# Why do so few spin couplings interact with a high-spin reference?

**Question.** I am setting up a CISD expansion on a high-spin open-shell determinant with $m$ singly occupied orbitals. If I move two electrons from doubly occupied orbitals $i,j$ to empty orbitals $a,b$, I count $(m+1)(m+4)/2$ spin-adapted functions (CSFs) with the spin of the reference. I am told that just 2 of them couple to the reference through the Hamiltonian. Yet for the single replacement $i\to a$ all $m+1$ CSFs are supposed to couple, although $E_{ai}$ makes one function and not $m+1$. Where do these numbers come from, and how long is the expansion for the quartet nitrogen atom with and without the non-interacting functions?

---

**Answer.** The Hamiltonian contains at most two spin-free replacement operators. In $ij\to ab$ both are used up by the replacement, so the open-shell spins stay as they were. In $i\to a$ one is left over, and it can exchange spin with an open shell. The derivation below turns this into dimensions.

## 1. Premises and definition

The orbitals are real and orthonormal. In the reference, $i,j,k$ are doubly occupied, $t,u,w$ singly occupied and $a,b$ empty; $p,q,r,s,x$ are any orbitals. Different letters within one replacement mean different orbitals. There are $d$ doubly occupied, $m$ singly occupied and $v$ empty orbitals. The reference $|0\rangle$ is the determinant with all $m$ open-shell spins $\alpha$, so $S=M=m/2$.

Define

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad e_{pq,rs}=\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}.$$

Moving $a_{q\sigma}$ past $a^\dagger_{r\tau}$ in the product $E_{pq}E_{rs}$ gives

$$e_{pq,rs}=E_{pq}E_{rs}-\delta_{qr}E_{ps},\qquad e_{pq,rs}=e_{rs,pq}.$$

The Hamiltonian is spin-free:

$$H=\sum_{pq}h_{pq}E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,e_{pq,rs}.$$

Its integrals are real, with $h_{pq}=h_{qp}$ and $(pq|rs)=(qp|rs)=(rs|pq)$, and otherwise arbitrary.

A *configuration* $\lambda$ is a list of spatial occupation numbers, and $P_\lambda$ projects onto it. The **first-order interacting space** $\mathcal I$ is the span of all vectors $P_\lambda H|0\rangle$, for all $\lambda$ and all admissible integrals. If $\Phi$ belongs to configuration $\lambda$ and is orthogonal to $\mathcal I$, then

$$\langle\Phi|H|0\rangle=\langle\Phi|P_\lambda H|0\rangle=0$$

whatever the integrals are. The words "for all integrals" matter: one fixed $H$ gives a single vector $P_\lambda H|0\rangle$ per configuration, and its direction depends on the integral values. The space $\mathcal I$ depends on the partition of the orbitals alone.

## 2. The space is generated by $E_{pq}$ and $E_{pq}E_{rs}$

**Claim.** $\mathcal I=\mathcal G$, where $\mathcal G$ is the span of $|0\rangle$, all $E_{pq}|0\rangle$ and all $E_{pq}E_{rs}|0\rangle$.

*$\mathcal I$ lies in $\mathcal G$.* Each $E_{pq}$ and $e_{pq,rs}$ changes the occupation numbers by a definite amount. Each term of $H|0\rangle$ therefore belongs to one configuration, and $P_\lambda$ merely selects terms. Every term is in $\mathcal G$.

*$\mathcal G$ lies in $\mathcal I$.* First take an operator with zero net change of occupation. It commutes with the total spin, so its result has $M=m/2$ in the reference configuration. With $m$ open shells this forces every open-shell spin to be $\alpha$, and the result is a multiple of $|0\rangle$. The vector $|0\rangle$ is itself in $\mathcal I$, for instance through a diagonal $h_{pp}$ of an occupied orbital.

Now take $e_{pq,rs}$ with nonzero net change. Let $(pq|rs)$ and its symmetry partners be the nonvanishing integrals. Then $H$ contains $e_{pq,rs}$, $e_{qp,rs}$, $e_{pq,sr}$ and $e_{qp,sr}$.

- The net change of $e_{qp,rs}$ equals that of $e_{pq,rs}$ only if $p=q$, and then the two operators are the same. The like holds for $e_{pq,sr}$ and $r=s$.
- The net change of $e_{qp,sr}$ is the opposite one, which differs because it is not zero.

Hence $P_\lambda H|0\rangle$ is a nonzero multiple of $e_{pq,rs}|0\rangle$. The same argument with $h_{pq}$ gives $E_{pq}|0\rangle$. Finally $E_{pq}E_{rs}=e_{pq,rs}+\delta_{qr}E_{ps}$, so the products are reached too. $\square$

Since the $E_{pq}$ commute with the spin operators, every vector of $\mathcal I$ has $S=M=m/2$.

## 3. How many CSFs a configuration has

Let a configuration have $N$ open shells. The number of its determinants with spin projection $M$ is $\binom{N}{N/2-M}$. Each multiplet with spin at least $M$ contributes one function at this $M$. Subtracting the count at $M=S+1$ from the count at $M=S$ leaves the multiplets of spin $S$:

$$f(N,S)=\binom{N}{N/2-S}-\binom{N}{N/2-S-1}.$$

For $S=m/2$ this gives

$$f(m,\tfrac m2)=1,\qquad f(m+2,\tfrac m2)=(m+2)-1=m+1,$$

$$f(m+4,\tfrac m2)=\frac{(m+4)(m+3)}2-(m+4)=\frac{(m+1)(m+4)}2.$$

With fewer than $m$ open shells the spin $m/2$ cannot be formed, and $f=0$.

## 4. The replacement $i\to a$: all $m+1$ functions interact

The operators with this net change are $E_{ai}$, $e_{ai,xx}$ and $e_{ax,xi}$, with a spectator orbital $x$. An empty $x$ gives zero, because $x$ is annihilated in $|0\rangle$. For the occupied ones:

- $e_{ai,xx}=E_{ai}E_{xx}-\delta_{ix}E_{ai}$. As $E_{xx}|0\rangle=n_x|0\rangle$, this gives a multiple of $E_{ai}|0\rangle$.
- $e_{ak,ki}=E_{ak}E_{ki}-E_{ai}$ with $k\ne i$ doubly occupied. Here $E_{ki}|0\rangle=0$, leaving $-E_{ai}|0\rangle$. The case $k=i$ is covered by the first item.
- $e_{at,ti}=E_{at}E_{ti}-E_{ai}$. This brings in a new vector for each $t$.

So the interacting functions are spanned by

$$V_0=E_{ai}|0\rangle,\qquad V_t=E_{at}E_{ti}|0\rangle .$$

Collecting coefficients, with each two-electron operator occurring twice under the factor $\tfrac12$, gives

$$P_\lambda H|0\rangle=F\,V_0+\sum_t(at|ti)\,V_t,$$

$$F=h_{ai}+\sum_k\big[2(ai|kk)-(ak|ki)\big]+\sum_t\big[(ai|tt)-(at|ti)\big].$$

Are the $m+1$ vectors independent? Put $A_\sigma=a^\dagger_{a\sigma}a_{i\sigma}|0\rangle$. Orbital $t$ already holds an $\alpha$ electron, so $E_{ti}$ can bring in the $\beta$ electron of $i$ alone. Then $E_{at}$ lifts either electron of $t$:

$$V_0=A_\alpha+A_\beta,\qquad V_t=A_\beta+B_t,\qquad B_t=a^\dagger_{a\alpha}a_{t\alpha}a^\dagger_{t\beta}a_{i\beta}|0\rangle.$$

In $B_t$ the spin of open shell $t$ has been flipped. The determinants $A_\alpha,A_\beta,B_t$ are orthonormal up to sign, so the overlaps are 2 on the diagonal and 1 elsewhere. The overlap matrix is $\mathbf 1+\mathbf J$, where $\mathbf J$ has all entries 1 and dimension $m+1$. The eigenvalues of $\mathbf J$ are $m+1$ once and 0 for the rest, hence

$$\det(\mathbf 1+\mathbf J)=m+2\neq0 .$$

The $m+1$ vectors are independent and fill the whole space of dimension $f(m+2,m/2)=m+1$.

## 5. The replacement $ij\to ab$: two functions interact

Two electrons are removed from $i,j$ and two are added to $a,b$. This uses both annihilators and both creators of a two-electron operator, so there is no spectator. Apart from the order of the pairs, two operators remain:

$$X=E_{ai}E_{bj}|0\rangle,\qquad Y=E_{aj}E_{bi}|0\rangle .$$

Reordering the operators gives

$$X=-\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{i\sigma}a_{j\tau}|0\rangle,\qquad Y=+\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{i\tau}a_{j\sigma}|0\rangle .$$

Each sum has four orthonormal terms, so $\langle X|X\rangle=\langle Y|Y\rangle=4$. The two sums share the terms with $\sigma=\tau$, of which there are two, with opposite signs. Thus $\langle X|Y\rangle=-2$. The overlap determinant is $16-4=12$, so $X$ and $Y$ are independent, and the interacting dimension is 2.

An orthonormal pair is

$$\Phi_+=\frac{X+Y}{2},\qquad \Phi_-=\frac{X-Y}{2\sqrt3}.$$

With $P_\lambda H|0\rangle=(ai|bj)X+(aj|bi)Y$ and the overlaps above,

$$\langle\Phi_+|H|0\rangle=(ai|bj)+(aj|bi),\qquad \langle\Phi_-|H|0\rangle=\sqrt3\,\big[(ai|bj)-(aj|bi)\big].$$

The number 2 has a spin interpretation. The operators in $X$ and $Y$ commute with the spin of the orbital group $\{i,j,a,b\}$, which is zero in $|0\rangle$. This group therefore stays a singlet, and the open shells keep their spin $m/2$. Four electrons in four orbitals have $f(4,0)=2$ singlets, which are the two functions found. The other

$$\frac{(m+1)(m+4)}2-2=\frac{m(m+5)}2$$

functions can be chosen orthogonal to $\Phi_\pm$, and then their matrix elements with $|0\rangle$ vanish. This requires a CSF basis adapted to $X$ and $Y$. In another basis of the same configuration more than two CSFs can have nonzero elements, but the interacting dimension is still 2.

## 6. All other configurations

CISD here means every configuration reached from the reference by a net transfer of at most two electrons, with all its CSFs of $S=M=m/2$. The number of open shells follows by adding contributions:

- removal from $i$: $+1$; from $t$: $-1$; addition to $a$: $+1$; to $u$: $-1$;
- removal of the pairs $ii$, $ij$, $it$, $tu$: $0,+2,0,-2$;
- addition of the pairs $aa$, $ab$, $au$, $uw$: $0,+2,0,-2$.

A negative sum means $f=0$. A zero sum means $f=1$, and then one nonvanishing generator suffices. For the single replacements these are $E_{ti}$ and $E_{at}$. For the double ones they are

$$E_{ai}E_{ai},\quad E_{ai}E_{ti},\quad E_{ti}E_{uj},\quad E_{ai}E_{at},\quad E_{at}E_{ui},\quad E_{at}E_{bu}.$$

Applied to $|0\rangle$ from the right, each leaves a single determinant by the exclusion principle, with factor 2 in the first case and $\pm1$ in the others.

Four double replacements with $f=m+1$ remain.

**$ii\to ab$ and $ij\to aa$.** The two orders of pairing coincide, so there is one generator, $E_{ai}E_{bi}$ or $E_{ai}E_{aj}$. In each case two determinants with opposite spins survive, the vector has squared norm 2, and one function interacts.

**$it\to ab$.** The generators are $E_{ai}E_{bt}$ and $E_{at}E_{bi}$. The electron taken from $t$ has spin $\alpha$, so each vector has two terms:

$$-\sum_\sigma a^\dagger_{a\sigma}a^\dagger_{b\alpha}a_{i\sigma}a_{t\alpha}|0\rangle,\qquad +\sum_\tau a^\dagger_{a\alpha}a^\dagger_{b\tau}a_{i\tau}a_{t\alpha}|0\rangle .$$

The squared norms are 2 and the overlap is $-1$, from the shared term with all spins $\alpha$. The determinant is $4-1=3$, and two functions interact.

**$ij\to at$.** The generators are $E_{ai}E_{tj}$ and $E_{aj}E_{ti}$. The electron put into $t$ has spin $\beta$, and the same reordering again gives squared norms 2 and overlap $-1$. Two functions interact.

The full list, with $d_2=d(d-1)/2$, $m_2=m(m-1)/2$ and $v_2=v(v-1)/2$, is:

| Replacement | Configurations | All CSFs of each | Interacting |
|---|---|---|---|
| none | $1$ | 1 | 1 |
| $i\to t$ | $dm$ | 1 | 1 |
| $t\to a$ | $mv$ | 1 | 1 |
| $i\to a$ | $dv$ | $m+1$ | $m+1$ |
| $ii\to aa$ | $dv$ | 1 | 1 |
| $ii\to ab$ | $dv_2$ | $m+1$ | 1 |
| $ii\to at$ | $dmv$ | 1 | 1 |
| $ij\to aa$ | $d_2v$ | $m+1$ | 1 |
| $ij\to ab$ | $d_2v_2$ | $(m+1)(m+4)/2$ | 2 |
| $ij\to at$ | $d_2mv$ | $m+1$ | 2 |
| $ij\to tu$ | $d_2m_2$ | 1 | 1 |
| $it\to aa$ | $dmv$ | 1 | 1 |
| $it\to ab$ | $dmv_2$ | $m+1$ | 2 |
| $it\to au$ | $dm(m-1)v$ | 1 | 1 |
| $tu\to ab$ | $m_2v_2$ | 1 | 1 |

## 7. The two expansion lengths

Sum the interacting column. The four closed-shell-type double replacements combine as

$$2d_2v_2+dv_2+d_2v+dv=\frac{dv}{2}\big[(d-1)(v-1)+(v-1)+(d-1)+2\big]=\frac{dv(dv+1)}2 .$$

Likewise $2d_2mv+dmv=d^2mv$ and $2dmv_2+dmv=dmv^2$. Therefore

$$L_{\rm int}=1+dm+mv+(m+1)dv+\frac{dv(dv+1)}2+dmv(d+m+v-1)+m_2(d_2+v_2).$$

The CSFs outside the interacting space come from five rows. The rows $ii\to ab$ and $ij\to aa$ lose $m$ functions per configuration, and $ij\to at$ and $it\to ab$ lose $m-1$. With the loss for $ij\to ab$ from section 5,

$$L_{\rm all}-L_{\rm int}=\frac{m(m+5)}2\,d_2v_2+m^2\,(dv_2+d_2v).$$

For $m=0$ the difference is zero: every CSF of a closed-shell CISD expansion belongs to the interacting space.

## 8. Quartet nitrogen atom

Take the reference $1s^2\,2s^2\,2p^3$ with three parallel spins, so $d=$ 2, $m=$ 3 and $S=3/2$. Let the orbital set have 30 spatial orbitals, which leaves $v=$ 25. All seven electrons may be replaced, one $M$ component is counted, and no spatial symmetry is used.

| Replacement | Configurations | All CSFs | Interacting CSFs |
|---|---|---|---|
| $i\to a$ | 50 | 200 | 200 |
| $ii\to ab$ | 600 | 2400 | 600 |
| $ij\to aa$ | 25 | 100 | 25 |
| $ij\to ab$ | 300 | 4200 | 600 |
| $ij\to at$ | 75 | 300 | 150 |
| $it\to ab$ | 1800 | 7200 | 3600 |
| rows with one CSF each | 1635 | 1635 | 1635 |
| **Total** | | **16035** | **6810** |

Each $ij\to ab$ configuration has 14 quartet CSFs, of which 2 interact, while all 4 quartet CSFs of each $i\to a$ configuration interact. The CISD expansion has 16035 CSFs in all. Restricted to the first-order interacting space it has **6810 CSFs**, or 42.5 % of the full length.

The full CISD expansion is longer than the one restricted to the first-order interacting space, and the gap widens as the orbital set grows. The plot shows both lengths for the quartet nitrogen atom against the number of spatial orbitals, with $d=$ 2 and $m=$ 3 held fixed. The vertical line marks the set of 30 orbitals used in the table.

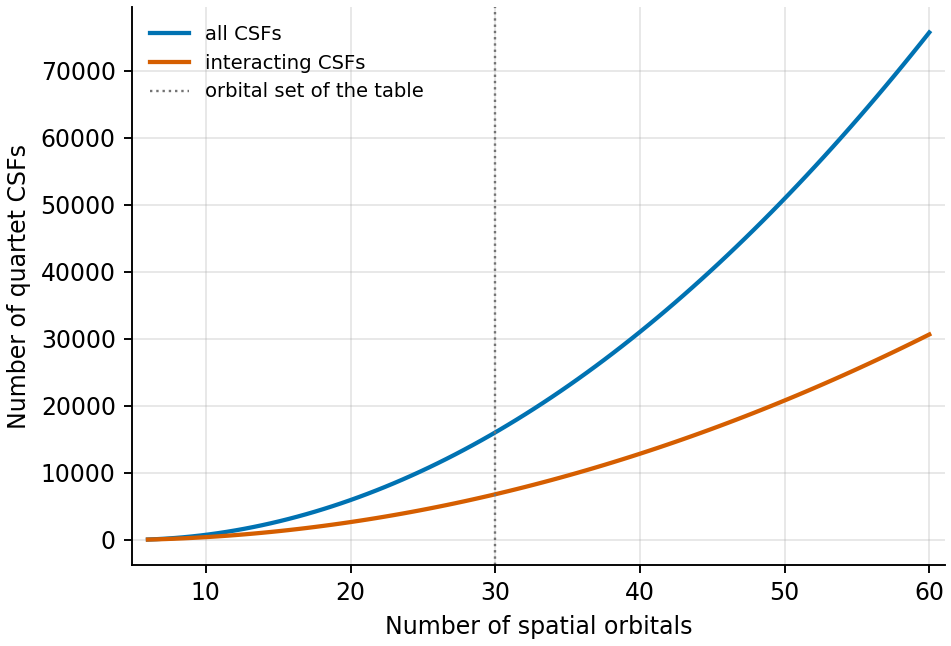

